\paragraph{1. On the states that enter.}
The crystal has primitive lattice vectors $\mathbf R$ and periodic boundary conditions. Its Hamiltonian $H$ is invariant under the translations $\mathbf S$ of a superlattice whose cell contains $N$ primitive cells, and there are $M$ supercells in all. The basis consists of orthonormal orbitals $|\mathbf R a\rangle$ with $a=1,\dots,n$. Orbitals are counted for one spin direction, and $H$ is taken to be independent of spin. The supercell eigenstates are orthonormal and obey
\begin{equation}
H|\mathbf KJ\rangle=E_{\mathbf KJ}|\mathbf KJ\rangle ,\qquad J=1,\dots,Nn .
\end{equation}
The primitive-cell Bloch sums and the unfolded spectral function are
\begin{equation}
|\mathbf k a\rangle=\frac{1}{\sqrt{NM}}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R a\rangle ,
\end{equation}
\begin{equation}
A(\mathbf k,E)=\sum_J W_{\mathbf KJ}(\mathbf k)\,\delta(E-E_{\mathbf KJ}),\qquad
W_{\mathbf KJ}(\mathbf k)=\sum_{a=1}^{n}|\langle\mathbf k a|\mathbf KJ\rangle|^2 .
\label{A}
\end{equation}
If the phase also contained the position of orbital $a$ inside its cell, each $|\mathbf k a\rangle$ would gain a phase factor, and $W$ would not change.

\paragraph{2. On why one $\mathbf K$ suffices.}
Let $T_{\mathbf S}|\mathbf R a\rangle=|\mathbf R+\mathbf S,a\rangle$. Shifting the summation variable gives $T_{\mathbf S}|\mathbf k a\rangle=e^{-i\mathbf k\cdot\mathbf S}|\mathbf k a\rangle$, while Bloch's theorem for the supercell gives $T_{\mathbf S}|\mathbf KJ\rangle=e^{-i\mathbf K\cdot\mathbf S}|\mathbf KJ\rangle$. Eigenvectors of a unitary operator with different eigenvalues are orthogonal. The overlap in (\ref{A}) therefore vanishes unless $e^{i(\mathbf k-\mathbf K)\cdot\mathbf S}=1$ for every $\mathbf S$, that is, unless $\mathbf k-\mathbf K$ is a reciprocal vector of the superlattice. One $\mathbf K$ in the supercell Brillouin zone meets this condition, and it is the $\mathbf K$ meant in (\ref{A}). Since all eigenstates together are complete and the other sectors do not contribute,
\begin{equation}
\sum_J|\mathbf KJ\rangle\langle\mathbf KJ|\mathbf k a\rangle=|\mathbf k a\rangle .
\label{complete}
\end{equation}
Conversely, $N$ distinct primitive wavevectors fold onto this $\mathbf K$. Their $Nn$ Bloch sums are orthonormal and fill the sector of dimension $Nn$, so the weights of one eigenstate, summed over these wavevectors, give one.

\paragraph{3. On the moments as matrix elements.}
Define $M_p(\mathbf k)=\int E^pA(\mathbf k,E)\,dE$. The delta functions turn the integral into a finite sum, and $E^p_{\mathbf KJ}|\mathbf KJ\rangle=H^p|\mathbf KJ\rangle$. With (\ref{complete}),
\begin{equation}
M_p(\mathbf k)=\sum_a\sum_J\langle\mathbf k a|H^p|\mathbf KJ\rangle\langle\mathbf KJ|\mathbf k a\rangle
=\sum_a\langle\mathbf k a|H^p|\mathbf k a\rangle .
\label{Mp}
\end{equation}
For $p=0$ each of the $n$ terms is the norm of a Bloch sum, hence
\begin{equation}
M_0(\mathbf k)=n .
\end{equation}
The unfolded weight at every $\mathbf k$ is the number of orbitals per primitive cell, whatever the size of the supercell.

\paragraph{4. On the first moment.}
Write $H_{ab}(\mathbf R,\mathbf R')=\langle\mathbf R a|H|\mathbf R'b\rangle$ and set $\mathbf R'=\mathbf R+\mathbf T$. Then
\begin{equation}
\langle\mathbf k a|H|\mathbf k b\rangle
=\sum_{\mathbf T}e^{i\mathbf k\cdot\mathbf T}\,
\frac1N\sum_{\mathbf R\in\mathrm{cell}}H_{ab}(\mathbf R,\mathbf R+\mathbf T)
\equiv\bar H_{ab}(\mathbf k) .
\label{Hbar}
\end{equation}
The sum over all $NM$ origins $\mathbf R$ has become $M$ times the sum over one supercell, because $H$ repeats with the superlattice. The inner average no longer depends on the origin, so $\bar H$ has the full primitive periodicity. Setting $p=1$ in (\ref{Mp}) gives
\begin{equation}
M_1(\mathbf k)=\mathrm{tr}\,\bar H(\mathbf k) .
\end{equation}
No average over different arrangements of the atoms has been taken. The $N$ translations of a single supercell do the averaging.

\paragraph{5. On the name ``virtual crystal''.}
Here the virtual crystal is the translation average (\ref{Hbar}). Whether it depends on composition alone has to be checked term by term. Let a fraction $x$ of the sites be of kind B and the rest of kind A. An on-site energy averages to $(1-x)v_A+xv_B$, which depends on $x$ alone. Now take a matrix element across a fixed vector $\mathbf T$ whose value $h_{AA}$, $h_{AB}=h_{BA}$ or $h_{BB}$ depends on both ends. Let $p$ be the fraction of pairs with A at $\mathbf R$ and B at $\mathbf R+\mathbf T$. Counting A atoms at either end gives the same fraction $1-x$, so the pairs in the order B, A also have fraction $p$. The fractions of AA and BB pairs are $1-x-p$ and $x-p$, and the average is
\begin{equation}
\bar h=(1-x)h_{AA}+xh_{BB}+p\,(2h_{AB}-h_{AA}-h_{BB}) .
\label{pairs}
\end{equation}
If $2h_{AB}=h_{AA}+h_{BB}$, the pair fraction drops out and linear interpolation in $x$ gives $\bar H$. Otherwise $\bar H$, and with it $M_1$, can also depend on short-range order.

\paragraph{6. On the second moment with several orbitals.}
Insert the complete set of Bloch sums of the sector between the two factors of $H$ in (\ref{Mp}). The terms with the same $\mathbf k$ give $\mathrm{tr}\,\bar H^2$, and the others remain:
\begin{equation}
M_2(\mathbf k)=\mathrm{tr}\,\bar H(\mathbf k)^2
+\sum_{\mathbf k'\neq\mathbf k}\sum_{ab}|\langle\mathbf k'b|H|\mathbf k a\rangle|^2 .
\label{M2}
\end{equation}
Here $\mathbf k'$ runs over the other $N-1$ wavevectors that fold onto $\mathbf K$. The variance $M_2/n-(M_1/n)^2$ thus has two parts. One is the spread of the $n$ eigenvalues of $\bar H(\mathbf k)$ about their mean, which is present in a perfect crystal too. The other is the scattering between wavevectors. For $n=1$ the first part vanishes.

\paragraph{7. On one orbital with site disorder.}
Let $n=1$, let the hopping be the same everywhere, and let the site energy be $v_A$ or $v_B=v_A+\Delta$. With $s_{\mathbf R}=1$ on B sites and $0$ on A sites, split $H=\bar H+U$, where $U$ is diagonal in the sites:
\begin{equation}
u_{\mathbf R}=\Delta\,(s_{\mathbf R}-x),\qquad \sum_{\mathbf R\in\mathrm{cell}}u_{\mathbf R}=0 .
\end{equation}
The Bloch sum is an eigenvector of the periodic part, $\bar H|\mathbf k\rangle=\varepsilon(\mathbf k)|\mathbf k\rangle$, and $M_1=\varepsilon(\mathbf k)$. Hence $(H-\varepsilon(\mathbf k))|\mathbf k\rangle=U|\mathbf k\rangle$. The variance is the squared norm of this vector. Every site carries the same weight in $|\mathbf k\rangle$, so
\begin{equation}
\sigma^2=\langle\mathbf k|U^2|\mathbf k\rangle
=\frac{\Delta^2}{N}\sum_{\mathbf R\in\mathrm{cell}}(s_{\mathbf R}-x)^2
=\Delta^2\left[x(1-x)^2+(1-x)x^2\right]=x(1-x)\Delta^2 .
\label{var}
\end{equation}
This holds for each arrangement with composition $x$, ordered or random, and for each $\mathbf k$ and $N$.

\paragraph{8. On where a line width enters.}
The variance says nothing yet about the shape of $A$. For that, take the resolvent $F_{\mathbf k}(z)=\langle\mathbf k|(z-H)^{-1}|\mathbf k\rangle$ and let $Q$ project onto the other $N-1$ Bloch sums of the sector. Since $\langle\mathbf k|U|\mathbf k\rangle=0$, inversion by blocks gives
\begin{equation}
F_{\mathbf k}(z)=\frac{1}{z-\varepsilon(\mathbf k)-\Sigma_{\mathbf k}(z)},\qquad
\Sigma_{\mathbf k}(z)=\langle\mathbf k|UQ\,(z-QHQ)^{-1}QU|\mathbf k\rangle .
\label{schur}
\end{equation}
The Born approximation makes two replacements in $\Sigma_{\mathbf k}$. It drops $U$ inside $QHQ$, which leaves the energies $\varepsilon(\mathbf k')$, and it replaces $|\langle\mathbf k'|U|\mathbf k\rangle|^2$ by its mean over all arrangements with $xN$ atoms of kind B, taken as equally likely.

That mean needs the correlation between two sites. From (\ref{var}), $\langle u_{\mathbf R}^2\rangle=\sigma^2$. Multiplying $\sum_{\mathbf R'}u_{\mathbf R'}=0$ by $u_{\mathbf R}$ and averaging gives $\langle u_{\mathbf R}u_{\mathbf R'}\rangle=-\sigma^2/(N-1)$ for different sites. For $\mathbf k'\neq\mathbf k$ the phases $e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}$ add up to zero over the supercell, so the sum of their products over pairs of different sites is $-N$. Therefore
\begin{equation}
\left\langle|\langle\mathbf k'|U|\mathbf k\rangle|^2\right\rangle
=\frac{1}{N^2}\left[N\sigma^2+\frac{N\sigma^2}{N-1}\right]=\frac{\sigma^2}{N-1} .
\label{mean}
\end{equation}
Summed over the $N-1$ wavevectors $\mathbf k'$, this returns $\sigma^2$, in agreement with (\ref{M2}).

\paragraph{9. On the factor $\pi$ and the density of states.}
Let the supercell grow in all directions, so that the $\mathbf k'$ fill the primitive Brillouin zone uniformly. Let $\rho(E)$ be the density of states of $\bar H$ per site and per spin direction, with $\int\rho\,dE=1$. Then
\begin{equation}
\Sigma_B(z)=\sigma^2\int\frac{\rho(E')}{z-E'}\,dE' .
\label{SB}
\end{equation}
Now put $z=E+i\eta$ and let $\eta\to0^+$ after $N\to\infty$. The imaginary part of $1/(E-E'+i\eta)$ is $-\eta/[(E-E')^2+\eta^2]$, which has area $-\pi$ and contracts to the point $E'=E$. Where $\rho$ is continuous, $\Sigma_B=\Lambda(E)-i\Gamma(E)$ with
\begin{equation}
\Gamma(E)=\pi x(1-x)\Delta^2\rho(E) ,
\label{Gamma}
\end{equation}
\begin{equation}
A_B(\mathbf k,E)=\frac1\pi\,\frac{\Gamma(E)}{[E-\varepsilon(\mathbf k)-\Lambda(E)]^2+\Gamma(E)^2} .
\label{AB}
\end{equation}
If $\Lambda$ and $\Gamma$ are held at their values at one energy, (\ref{AB}) is a Lorentzian and $\Gamma$ is its half-width at half maximum. The full width is $2\Gamma$.

\paragraph{10. On how both statements can be true.}
A Lorentzian with constant $\Gamma>0$ has a divergent second moment, which seems to contradict (\ref{var}). The divergence comes from freezing $\Gamma$. With the full function (\ref{SB}), $\mathrm{Im}\,\Sigma_B<0$ for $\mathrm{Im}\,z>0$, so $F_B=1/(z-\varepsilon(\mathbf k)-\Sigma_B)$ has no pole in the upper half-plane and has a negative imaginary part there. As $F_B\to1/z$ at large $|z|$, Herglotz's theorem makes it the integral $\int A_B(\mathbf k,E)/(z-E)\,dE$ over a non-negative $A_B$, which includes a delta function at any isolated real pole. The band is bounded, so $A_B$ is confined to a finite range of energy, and the integral expands as $\sum_pM_p/z^{p+1}$. On the other side $\Sigma_B=\sigma^2/z+O(z^{-2})$, and
\begin{equation}
F_B(z)=\frac1z+\frac{\varepsilon(\mathbf k)}{z^2}+\frac{\varepsilon(\mathbf k)^2+\sigma^2}{z^3}+O(z^{-4}) .
\label{large}
\end{equation}
The Born spectral function thus has the same zeroth, first and second moments as the true one. Where the variance sits follows from (\ref{AB}). At a fixed energy $E\neq\varepsilon(\mathbf k)$ at which $\Lambda$ and $\rho$ are finite,
\begin{equation}
\lim_{\sigma\to0}\frac{[E-\varepsilon(\mathbf k)]^2A_B(\mathbf k,E)}{\sigma^2}=\rho(E) .
\label{tail}
\end{equation}
The right-hand side integrates to one. For weak disorder the variance is therefore spread over the whole band in proportion to $\rho$, whereas $\Gamma$ samples $\rho$ at one energy.

\paragraph{11. On the density of states below a valence-band edge.}
Take a model alloy Si$_{1-x}$Ge$_x$ with A = Si and B = Ge, one orbital per site of a simple cubic lattice of spacing $d$, and nearest-neighbour matrix element $t>0$. Its averaged band is
\begin{equation}
\varepsilon(\mathbf k)=E_v-2t\,(3-\cos k_xd-\cos k_yd-\cos k_zd),\qquad E_v=v_A+x\Delta+6t .
\end{equation}
Let $w=E_v-E$ be the depth below the edge, with $0<w<4t$. Fix $\theta=k_zd$ and define
\begin{equation}
q(\theta)=1-\frac{w}{4t}+\frac{1-\cos\theta}{2} .
\end{equation}
The energy condition then reads $\cos k_xd+\cos k_yd=2q$. It has solutions for $q\le1$, that is, for $\theta\le\theta_w$ with $\cos\theta_w=1-w/2t$. Integrating the delta function over $k_yd$ gives $1/(2t|\sin k_yd|)$. With $y=\cos k_xd$ there remains
\begin{equation}
\frac1{2t}\int_{2q-1}^{1}\frac{dy}{\sqrt{(1-y^2)\,[1-(2q-y)^2]}} .
\end{equation}
Substitute $y=q+(1-q)\sin\varphi$. The factors $(1-y)(1-2q+y)$ become $(1-q)^2\cos^2\varphi$ and cancel against $dy$, and $(1+y)(1+2q-y)$ becomes $(1+q)^2-(1-q)^2\sin^2\varphi$. The integrand is even in $\varphi$, so
\begin{equation}
\rho=\frac{1}{\pi^3t}\int_0^{\theta_w}\!d\theta\int_0^{\pi/2}\!
\frac{d\varphi}{\sqrt{(1+q)^2-(1-q)^2\sin^2\varphi}} .
\label{rho}
\end{equation}
As $w\to0$, $q\to1$ throughout the range, the inner integral tends to $\pi/4$, and $\theta_w$ approaches $\sqrt{w/t}$. Hence
\begin{equation}
\rho\to\frac{\sqrt w}{4\pi^2t^{3/2}} .
\label{edge}
\end{equation}
By (\ref{Gamma}) the Born half-width vanishes at the edge as $\sqrt w$, while the variance keeps the value (\ref{var}).

\paragraph{12. On the size of the two quantities.}
Let $x=$ 0.25, with the assumed model parameters $t=$ 0.5 eV and $\Delta=$ 0.5 eV, and take the depth $w=$ 0.25 eV. The first moment places the averaged edge $x\Delta=$ 125 meV above that of the same model with Si on every site. The variance (\ref{var}) is 0.0469 eV$^2$, so that $\sigma=$ 217 meV at every $\mathbf k$. Equation (\ref{rho}) gives $\rho=$ 0.0382 eV$^{-1}$ per site and spin direction, and (\ref{Gamma}) gives $\Gamma=$ 5.63 meV. At this depth the Born half-width of the model is less than a tenth of the root-mean-square width $\sigma$.

The figure compares the root-mean-square width $\sigma$ with the Born half-width $\Gamma$ as the depth $w$ varies, at fixed $x=$ 0.25, $t=$ 0.5 eV and $\Delta=$ 0.5 eV; a third curve shows $\Gamma$ with $\rho$ replaced by its edge form (\ref{edge}). While $\sigma$ stays constant, $\Gamma$ falls towards the edge and joins the square-root law there. Deeper in the band $\Gamma$ rises above that law, but it remains below $\sigma$ throughout the range shown.

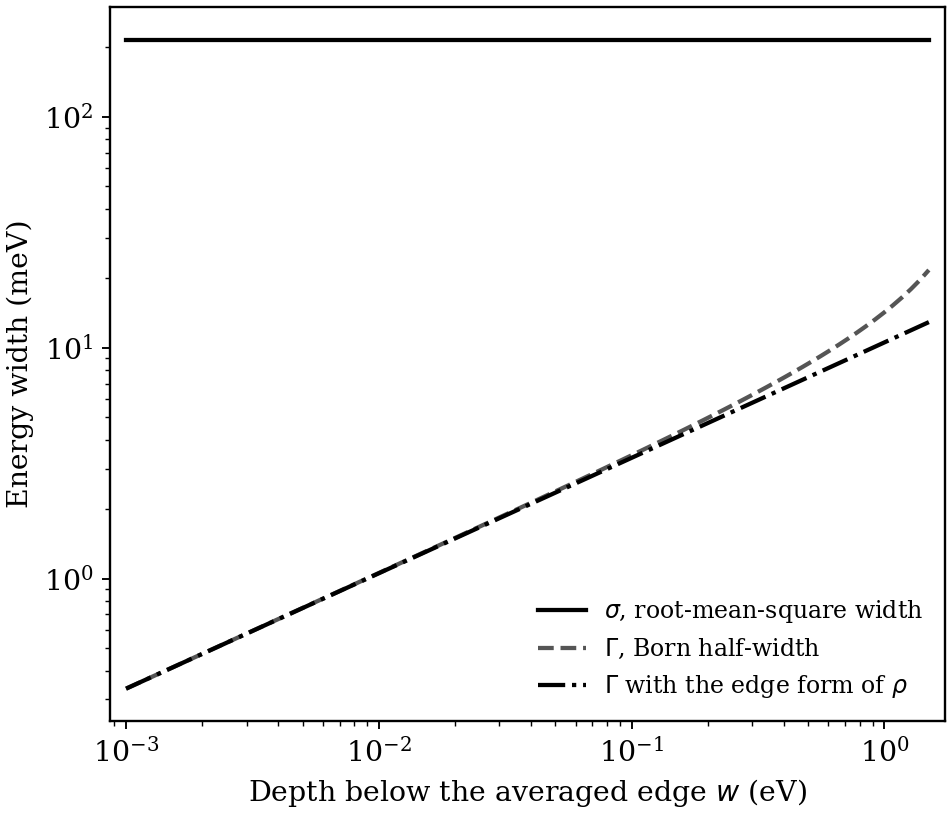

